Dear colleague,

For two electrons in a symmetric double dot, the self-consistent-field (SCF) iteration of restricted Hartree–Fock theory reduces to a map of one real number, and its $k$-th iterate can be written in closed form. I derive that solution here, use it to find when the iteration settles and when it throws charge back and forth between the dots, and then determine how much damping restores convergence. The last section puts in numbers for a model GaAs double dot.

### Premises and notation

**1. The model.** Each dot $i=1,2$ carries one orbital. The two orbitals are orthonormal and have the same energy, which I take as zero. They are coupled by the hopping matrix element $-t$, with $t>0$. Two electrons on the same dot repel each other with energy $U>0$, and the model contains no other interaction. If $d^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on dot $i$ and $\hat n_{i\sigma}=d^\dagger_{i\sigma}d_{i\sigma}$, the Hamiltonian is that of the Hubbard dimer,

$$
H=-t\sum_\sigma\left(d^\dagger_{1\sigma}d_{2\sigma}+d^\dagger_{2\sigma}d_{1\sigma}\right)+U\sum_{i}\hat n_{i\uparrow}\hat n_{i\downarrow}.
$$

**2. The state.** There are two electrons, described by a restricted determinant: both occupy the same spatial orbital, with opposite spins. The orbital has amplitudes $c_1,c_2$ on the dots, with $|c_1|^2+|c_2|^2=1$.

**3. The iteration.** One Roothaan step builds the Fock matrix from the input occupations, diagonalises it, and puts both electrons into its lower eigenvector. The occupations of that eigenvector are the output. In the undamped iteration the output becomes the next input.

The dot occupations are $n_i=2|c_i|^2$, and they add up to 2. Their difference therefore fixes both. I write

$$
m=n_1-n_2,\qquad x=\frac m2,\qquad g=\frac{U}{2t},
$$

so that $n_1=1+x$, $n_2=1-x$ and $-1\le x\le1$. The value $m=2$ means that both electrons sit on dot 1. I use the imbalance $x$ for the algebra and translate the results back to $m$.

### The energy and the Fock matrix

Each electron contributes the hopping energy $-2t\,\mathrm{Re}(c_1^*c_2)$. In the determinant the two spins are distributed independently, so both are on dot $i$ with probability $|c_i|^4$. The expectation value of $H$ is thus

$$
E=-4t\,\mathrm{Re}(c_1^*c_2)+U\left(|c_1|^4+|c_2|^4\right).
$$

At fixed occupations this is lowest when the two amplitudes have the same phase, so I take them real and non-negative. Then $c_1^2=(1+x)/2$, $c_2^2=(1-x)/2$ and $c_1c_2=\tfrac12\sqrt{1-x^2}$, which gives

$$
E(x)=-2t\sqrt{1-x^2}+\frac U2\left(1+x^2\right).\tag{1}
$$

Both terms are even in $x$ and increase with $|x|$. For every $U$ and $t$ the restricted energy therefore has a single minimum, at $x=0$, with $E(0)=U/2-2t$. This is the state that the iteration should find.

To obtain the Fock matrix, make $E-2\mu(c_1^2+c_2^2-1)$ stationary, with $\mu$ a Lagrange multiplier. Differentiating with respect to $c_1$ and dividing by 4 gives $Uc_1^3-tc_2=\mu c_1$, and the equation for $c_2$ follows by exchanging the labels. Since $c_i^2=n_i/2$, the pair is an eigenvalue problem with orbital energy $\mu$ for the matrix

$$
F=\begin{pmatrix}Un_1/2&-t\\-t&Un_2/2\end{pmatrix}
=\frac U2\,\mathbb 1+t\left(gx\,\sigma_z-\sigma_x\right),\tag{2}
$$

where $\sigma_x$ and $\sigma_z$ are Pauli matrices in the space of the two dots. The diagonal element $Un_i/2$ is the repulsion that an electron on dot $i$ feels from the mean occupation of the opposite spin.

### The Roothaan map

The Pauli matrices anticommute and square to the unit matrix, so

$$
\left(gx\,\sigma_z-\sigma_x\right)^2=s^2\,\mathbb 1,\qquad s=\sqrt{1+g^2x^2}.
$$

The matrix in brackets is traceless, so its eigenvalues are $\pm s$, and the orbital energies are $\mu_\pm=U/2\pm ts$. Their separation is at least $2t$. The lower level is thus nondegenerate for every input, and premise 3 defines the step without ambiguity. The projector on the lower eigenvector is

$$
P=\frac12\left(\mathbb 1-\frac{gx\,\sigma_z-\sigma_x}{s}\right),
$$

because this matrix equals 1 on the eigenvector belonging to $-s$ and 0 on the other. Its off-diagonal element $c_1c_2=1/(2s)$ is positive, in agreement with my choice of phase. The output imbalance is $c_1^2-c_2^2=\mathrm{tr}(P\sigma_z)$. With $\mathrm{tr}\,\sigma_z^2=2$ and $\mathrm{tr}\,\sigma_z=\mathrm{tr}(\sigma_x\sigma_z)=0$ this becomes

$$
x_{\rm out}=f(x)=-\frac{gx}{\sqrt{1+g^2x^2}}.\tag{3}
$$

In the original variables the Roothaan map reads

$$
m_{\rm out}=-\frac{Um/2}{\sqrt{(Um/4)^2+t^2}}.
$$

The minus sign says that excess charge on one dot raises that dot's level, so the next orbital leans towards the other dot.

Self-consistency means that the residual, output minus input, vanishes. From (3),

$$
f(x)-x=-x\left(1+\frac gs\right).\tag{4}
$$

The bracket exceeds 1. Hence $x=0$ is the unique fixed point, and it coincides with the minimum of (1). It also follows that $|m|\le|m_{\rm out}-m|$: the residual bounds the distance of the input from the solution.

Differentiating (3) gives

$$
f'(x)=-\frac gs+\frac{g^3x^2}{s^3}=-\frac{g}{s^3},\qquad f'(0)=-g=-\frac{U}{2t}.\tag{5}
$$

To first order, each step reverses a small imbalance and multiplies its size by $U/(2t)$.

### The closed solution

Let $x_{k+1}=f(x_k)$, starting from $x_0\neq0$. By (3) no iterate vanishes and successive iterates have opposite signs, so it remains to find their magnitudes. Square (3) and take the reciprocal. For $y_k=1/x_k^2$ the result is

$$
y_{k+1}=\frac{1+g^2x_k^2}{g^2x_k^2}=1+\frac{y_k}{g^2}.\tag{6}
$$

This recursion is linear. Applying it $k$ times gives

$$
y_k=g^{-2k}y_0+\sum_{j=0}^{k-1}g^{-2j}.
$$

Multiplication by $g^{2k}x_0^2$ turns the right-hand side into $1+x_0^2S_k$, where

$$
S_k=\sum_{j=1}^{k}g^{2j}=\frac{g^2\left(g^{2k}-1\right)}{g^2-1}
$$

for $g\ne1$, and $S_k=k$ for $g=1$. Solving for $x_k$ and restoring the alternating sign, I obtain

$$
x_k=\frac{(-g)^k\,x_0}{\sqrt{1+x_0^2S_k}},\qquad
m_k=\frac{(-g)^k\,m_0}{\sqrt{1+m_0^2S_k/4}}.\tag{7}
$$

No expansion in $x_0$ or $g$ has been made, so (7) holds for every start and every coupling; it also covers $x_0=0$. There are three cases.

**Weak repulsion, $U<2t$.** The denominator in (7) is at least 1, so $|m_k|\le g^k|m_0|$. It tends to a finite limit, because $S_k\to g^2/(1-g^2)$. The iteration converges from every start, and the error falls asymptotically by the factor $g$ per step.

**The threshold, $U=2t$.** Now $|x_k|=|x_0|/\sqrt{1+kx_0^2}$. The iteration still converges from every start, but the error decays as $k^{-1/2}$.

**Strong repulsion, $U>2t$.** The recursion (6) has the positive fixed point $y_*=g^2/(g^2-1)$. Subtracting it from both sides gives

$$
y_k-y_*=g^{-2k}\left(y_0-y_*\right).
$$

For every nonzero start, $|x_k|$ therefore tends monotonically to $x_*=y_*^{-1/2}=\sqrt{1-1/g^2}$, while the sign keeps alternating. The iteration approaches the two-cycle

$$
m=\pm m_*,\qquad m_*=2\sqrt{1-\frac{4t^2}{U^2}}.\tag{8}
$$

You can verify this directly in (3): at $x=\pm x_*$ one has $s=g$, so $f(\pm x_*)=\mp x_*$. By (5) the slope at either point is $-1/g^2$. One full period multiplies a small deviation from the cycle by $g^{-4}<1$, so the cycle is stable. However small the initial imbalance is, provided it is not zero, the iteration leaves the solution and approaches this cycle.

### The energy along the iteration

On the cycle $\sqrt{1-x_*^2}=1/g$. Inserting this and $U=2gt$ into (1) gives

$$
E(\pm x_*)=2gt-\frac{3t}{g},\qquad
E(\pm x_*)-E(0)=t\,\frac{(g-1)(g+3)}{g}.\tag{9}
$$

For $g>1$ the cycle lies above the solution in energy. If $0<|x_0|<x_*$, then $|x_k|$ increases at every step, and by (1) so does the energy.

Equation (9) also shows that the two members of the cycle have the same energy. The energy change between successive steps therefore tends to zero, while the residual $|m_{\rm out}-m|$ tends to $2m_*$. A test on the energy change alone would thus accept a state on the cycle, although its $m$ differs from the self-consistent value by $m_*$. A test on the residual cannot be misled in this way, because of the bound that follows from (4).

There is a different quantity that the undamped iteration does not increase. Consider a determinant in which the spin-up electron has an orbital of imbalance $x$ and the spin-down electron has its own orbital, of imbalance $x'$, both with non-negative amplitudes. The probability that the two share a dot is

$$
\frac{(1+x)(1+x')+(1-x)(1-x')}{4}=\frac{1+xx'}{2}.
$$

The energy of this unrestricted determinant is therefore

$$
W(x,x')=-t\sqrt{1-x^2}-t\sqrt{1-x'^2}+\frac U2\left(1+xx'\right).\tag{10}
$$

It is symmetric in its arguments, and $W(x,x)=E(x)$. At fixed $x$,

$$
\frac{\partial W}{\partial x'}=t\left(\frac{x'}{\sqrt{1-x'^2}}+gx\right).
$$

This derivative rises monotonically from $-\infty$ to $+\infty$ as $x'$ runs from $-1$ to 1, and its zero is at $x'=f(x)$. A Roothaan step thus minimises $W$ over one argument with the other held fixed. In particular $x_{k+2}$ is the best partner for $x_{k+1}$, so

$$
W(x_{k+1},x_{k+2})\le W(x_{k+1},x_k)=W(x_k,x_{k+1}).
$$

The iteration descends on $W$, and nothing in it forces the two arguments to become equal. To second order about the origin,

$$
W-E(0)=\frac t4\left[(1+g)(x+x')^2+(1-g)(x-x')^2\right].
$$

Along $x'=x$, which is the line of restricted states, the curvature is positive for every $g$. Along $x'=-x$ it changes sign at $g=1$. For $U>2t$ the origin is a saddle point of $W$, and the alternating iterates run down its unstable direction.

At the global minimum of $W$ each argument must be the best partner of the other, so $x'=f(x)$ and $x=f(x')$. For $g>1$, the closed solution (7) leaves three such pairs: $(0,0)$, $(x_*,-x_*)$ and $(-x_*,x_*)$. Equation (10) gives

$$
W(x_*,-x_*)=-\frac tg=E(0)-t\,\frac{(g-1)^2}{g},\tag{11}
$$

so the last two pairs are the minima. They describe a determinant in which the up spin leans towards one dot and the down spin equally towards the other, leaving one electron on each dot. The restricted iteration gives both electrons the first of these two orbitals in one step and the second in the next. You should therefore not read $m_*$ as a charge polarisation of the double dot: the minimum of $E$ and the minima of $W$ all have $n_1=n_2=1$.

### Damping

Now replace the last sentence of premise 3 by linear mixing. The next input contains a fixed fraction $a$ of the output and the fraction $1-a$ of the old input. I take $0<a\le1$, so that the new input is a weighted mean of two numbers in $[-1,1]$ and stays in that interval. The damped map is

$$
h(x)=(1-a)x+af(x)=q(x)\,x,\qquad q(x)=1-a-\frac{ag}{s}.\tag{12}
$$

By (4), $h(x)-x=-ax(1+g/s)$, so the unique fixed point is still $x=0$. The slope there is

$$
\lambda=q(0)=1-a(1+g).
$$

It is less than 1 for every positive $a$, and it exceeds $-1$ if and only if

$$
a<a_c=\frac{2}{1+g}=\frac{2}{1+U/(2t)}.\tag{13}
$$

The factorised form in (12) extends this local criterion to all starts. Since $s\ge1$, with equality at $x=0$ alone,

$$
\lambda<q(x)<1-a\qquad\text{for }x\ne0.
$$

**Below the limit, $a<a_c$.** Both bounds on $q$ lie strictly between $-1$ and 1. Each step multiplies $x$ by $q(x)$, so

$$
|m_k|\le\kappa^k|m_0|,\qquad\kappa=\max\left(|\lambda|,\,1-a\right)<1.\tag{14}
$$

The iteration converges at least geometrically from every start. For $U<2t$ one has $a_c>1$, and every allowed $a$ falls in this case.

**At the limit, $a=a_c$.** Here $\lambda=-1$, but $|q(x)|<1$ still holds for $x\neq0$. The magnitudes $|x_k|$ decrease and so have a limit $L$. Because $q$ is even and continuous, $L=|q(L)|\,L$, which forces $L=0$. To find the rate, expand $1/s=1-g^2x^2/2+O(x^4)$ in (12):

$$
h(x)=-x\left[1-\tfrac12a_cg^3x^2+O(x^4)\right],\qquad
\frac1{h(x)^2}=\frac1{x^2}+a_cg^3+O(x^2).
$$

Unless an iterate lands on zero, $1/x_k^2$ grows asymptotically by $a_cg^3$ per step, and $|x_k|\sim(a_cg^3k)^{-1/2}$. For $g=1$, where $a_c=1$, this reproduces the threshold case of (7).

**Above the limit, $a>a_c$.** Now $\lambda<-1$, so $|q|>1$ in a neighbourhood of the origin. Every nonzero iterate in that neighbourhood is pushed outwards, and the sequence cannot tend to zero unless it lands on zero. A two-cycle $\pm x_a$ occurs where $q(x_a)=-1$, that is, where $s=ag/(2-a)$. Inserting $s^2=1+g^2x_a^2$ gives

$$
m_a=2x_a=2\sqrt{\frac{a^2}{(2-a)^2}-\frac1{g^2}}.\tag{15}
$$

The radicand is positive when $ag>2-a$, which is the condition $a>a_c$ again, and for $a=1$ the formula reduces to (8). By (5), the slope of the damped map on this cycle is

$$
h'(\pm x_a)=1-a-\frac{ag}{s^3}=1-a-(2-a)\,p,\qquad p=\left(\frac{2-a}{ag}\right)^2.\tag{16}
$$

Since $0<p<1$, the slope lies between $-1$ and $1-a$, and the cycle is stable. Insufficient damping thus shrinks the oscillation without removing it.

Taken together, the three cases prove that **the damped iteration converges from every start if and only if $a\le2/(1+U/2t)$, and it does so at a geometric rate or faster if and only if the inequality is strict.**

Within the convergent range, the slope $\lambda$ vanishes at

$$
a_{\rm opt}=\frac{1}{1+g}=\frac{a_c}{2}.
$$

For this choice $1-a=ag$, so (12) becomes $h=agx\,(1-1/s)$. Using $s-1=g^2x^2/(s+1)$, I find

$$
h(x)=\frac{g^3x^3}{(1+g)\,s\,(1+s)},\qquad |h(x)|\le\frac{g^3|x|^3}{2(1+g)}.\tag{17}
$$

The convergence is then cubic: each error is bounded by a constant times the cube of the preceding one.

### Detuning and screening

The number $1+g$ that sets both $a_c$ and $a_{\rm opt}$ is a screening factor. To see this, relax premise 1 by raising the level of dot 1 by $\Delta/2$ and lowering that of dot 2 by $\Delta/2$. This adds $(\Delta/2)\sigma_z$ to (2), so the derivation of (3) goes through with $gx$ replaced by $gx+\delta$, where $\delta=\Delta/(2t)$:

$$
f_\delta(x)=-\frac{gx+\delta}{\sqrt{1+(gx+\delta)^2}},\qquad
f_\delta'(x)=-\frac{g}{\left[1+(gx+\delta)^2\right]^{3/2}}.
$$

The residual $f_\delta(x)-x$ decreases strictly, is positive at $x=-1$ and is negative at $x=1$, so there is again a single fixed point. To first order in $\delta$ it obeys $x=-(gx+\delta)$, whence $x=-\delta/(1+g)$. The self-consistent charge response of the restricted model is

$$
\left.\frac{dm}{d\Delta}\right|_{\Delta=0}=-\frac{1}{t\,(1+g)}=-\frac{2}{2t+U}.\tag{18}
$$

Without interaction it would be $-1/t$. The optimal mixing fraction is therefore the ratio of the screened response to the bare one.

Moreover, $-g\le f_\delta'<0$ for every $x$ and $\delta$. The slope of the damped map then lies between $\lambda$ and $1-a$, and by the mean value theorem each step multiplies the distance from the fixed point by at most the $\kappa$ of (14). A mixing fraction below $a_c$ thus remains sufficient if you sweep the detuning at fixed $U$ and $t$.

### Numbers for a model GaAs double dot

I return to zero detuning and fix $U$ by assigning to each dot orbital the planar Gaussian density $e^{-r^2/\ell^2}/(\pi\ell^2)$, with an assumed radius $\ell=$ 30 nm. The charges interact through a uniform medium with the static dielectric constant of GaAs, $\varepsilon_r=$ 12.87 (compiled value at 300 K, Rakita 2019). For the hopping I assume $t=$ 1 meV. Because $\ell$ and $t$ are assumed, the numbers below belong to this model.

Each Cartesian coordinate of one electron has variance $\ell^2/2$. The separation of two independent electrons is then Gaussian with variance $\ell^2$ per coordinate. Averaging the Coulomb energy over it gives, in SI units and with $q_e$ the elementary charge,

$$
U=\frac{q_e^2}{4\pi\varepsilon_0\varepsilon_r}\int_0^\infty\frac{e^{-r^2/2\ell^2}}{2\pi\ell^2}\,\frac{2\pi r\,dr}{r}
=\sqrt{\frac\pi2}\,\frac{q_e^2}{4\pi\varepsilon_0\varepsilon_r\ell}.
$$

This yields $U=$ 4.67 meV and $g=$ 2.34. The undamped iteration would need a hopping of at least 2.34 meV to converge, so the model lies in the regime of the two-cycle. Equation (8) gives $m_*=$ 1.808: the occupation of each dot alternates between 1.904 and 0.096, although the self-consistent value is 1. By (9), the cycle lies 3.05 meV above the restricted minimum. The damping limit (13) is $a_c=$ 0.599, and $a_{\rm opt}=$ 0.300.

The table follows three iterations from the same start, $m_0=$ 0.2: one undamped, one with $a$ above the limit, and one with $a$ below it.

| $k$ | $m_k$, undamped | $E(x_k)-E(0)$ in meV, undamped | $m_k$, $a=$ 0.7 | $m_k$, $a=$ 0.5 |
|---|---|---|---|---|
| 0 | 0.2000 | 0.033 | 0.2000 | 0.2000 |
| 1 | -0.4552 | 0.174 | -0.2586 | -0.1276 |
| 2 | 0.9392 | 0.750 | 0.3274 | 0.0837 |
| 3 | -1.4784 | 1.930 | -0.4021 | -0.0555 |
| 4 | 1.7309 | 2.749 | 0.4747 | 0.0370 |
| 5 | -1.7929 | 2.992 | -0.5367 | -0.0247 |
| 6 | 1.8049 | 3.042 | 0.5828 | 0.0165 |

Without damping the energy rises at every step. Continuing with (7), I find that between steps 11 and 12 it changes by 1.9 × 10⁻⁶ meV, while the residual is 3.62 electrons.

With $a=$ 0.7 the slope at the origin is −1.34, and the imbalance grows. The cycle (15) has $m_a=$ 0.654, and the slope (16) on it is −0.521. Since $h'$ increases with $|x|$, it is negative throughout $|x|\le x_a$. The function $|h|$ therefore increases with $|x|$ on that interval, and the iterates climb towards $m_a$ in magnitude without passing it.

The amplitude of the cycle rises from zero with a square-root onset at $a_c$, so even a small excess over the limit leaves a sizeable oscillation. The figure shows $m_a$ from (15) against $a$ at fixed $U=$ 4.67 meV, for $t=$ 1 meV and for half and twice that hopping, with zero drawn where the iteration converges. A weaker hopping moves the onset to smaller $a$ and raises the undamped amplitude $m_*$, which each curve reaches at $a=1$.

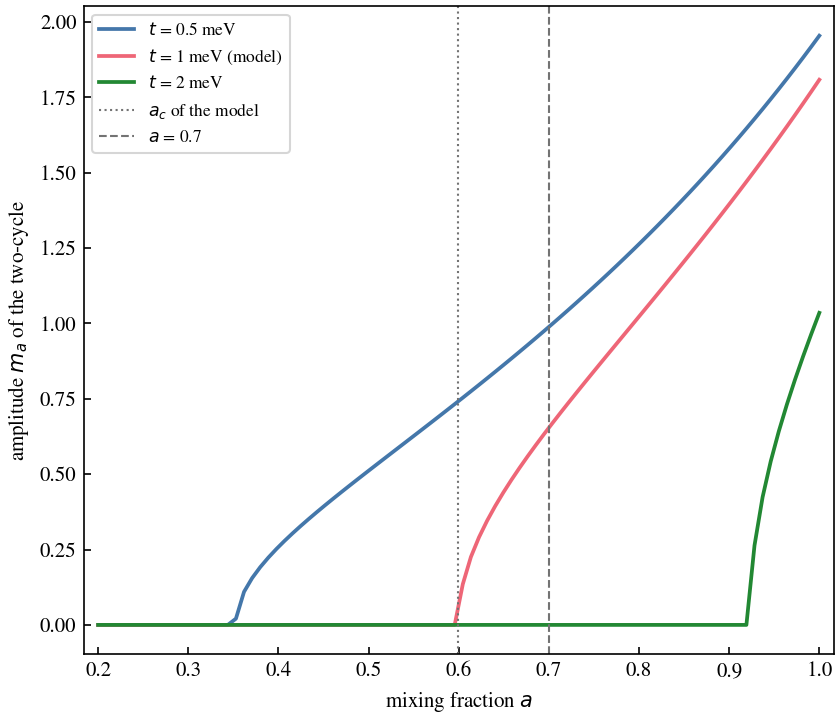

With $a=$ 0.5 the slope at the origin is −0.669, and the bound (14) guarantees $|m_k|<$ 0.0001 after 19 steps. With $a=a_{\rm opt}$, equation (17) takes you from the same start to $m_1=$ 0.00368 and $m_2=$ 2.37 × 10⁻⁸, which meets that tolerance in two steps.